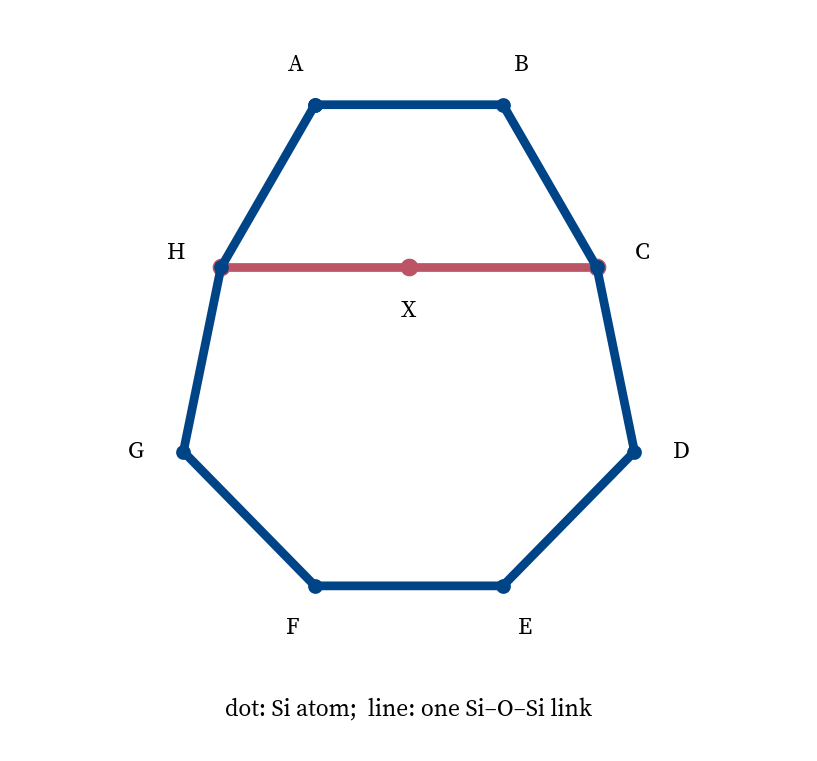

In a ring diagram of silica, only the connections carry information. Each line stands for a whole Si–O–Si bridge, with its oxygen left out, so distance means a number of lines, not a length in ångströms. The drawing is a schematic of one closed path and one connection across it; other links of these atoms are omitted.

**1. Measure around the ring.** Follow the blue outline and count its silicon atoms. This gives the size of the closed path, $n=8$. Now choose two atoms on it and count links along the shorter blue arc between them. Call this the ring distance, $r$. For H and C, the shorter arc runs over the top, through A and B.

**2. Measure through the network.** Go from H to C again, now using lines of any colour. The smallest number of links is the network distance, $d$. The red route through X beats the blue arc, so $d<r$: the ring has a shortcut.

**3. Connect the two measurements.** The red route closes one smaller ring with the top arc and another with the bottom arc. Their sizes are

$$n_{\text{top}}=r+d,\qquad n_{\text{bottom}}=(n-r)+d.$$

Put in your counts, then check them by walking around each ring. Both are smaller than the blue outline. That is what $d<r$ means structurally: the large cycle can be cut into two smaller ones. A ring is called *primitive* if $d=r$ for every pair of its atoms, and this one fails.

**4. Find the shortcut efficiently.** An eight-membered ring has 28 pairs of atoms, but only the four opposite pairs, with $r=4$, need testing. To see why, start at H, take the red route to C and continue one blue link to D. The extra link adds one to both measurements, so the saving made between H and C survives at the opposite pair H–D. Any shortcut can be extended in this way until it joins opposite atoms.

Now try A and E. Going by the red route takes five links, while the blue outline needs four. In fact, no distance measured from A betrays the shortcut. A program that tested the ring from this atom alone would accept it, so all four opposite pairs have to be checked.

**5. Allow for what is not drawn.** Additional links could shorten $d$ further but never lengthen it. One visible shortcut is therefore enough to reject a ring, whereas accepting one requires the full network.

The choice of criterion matters in practice. In a computer model with 64 silicon atoms per repeating cell, made by randomly relinking cristobalite without relaxing the atoms, there are 109 eight-membered cycles per cell. Only 27 are primitive. These counts describe the model's connectivity, not real silica glass, but they show why a reported ring count needs its criterion beside it.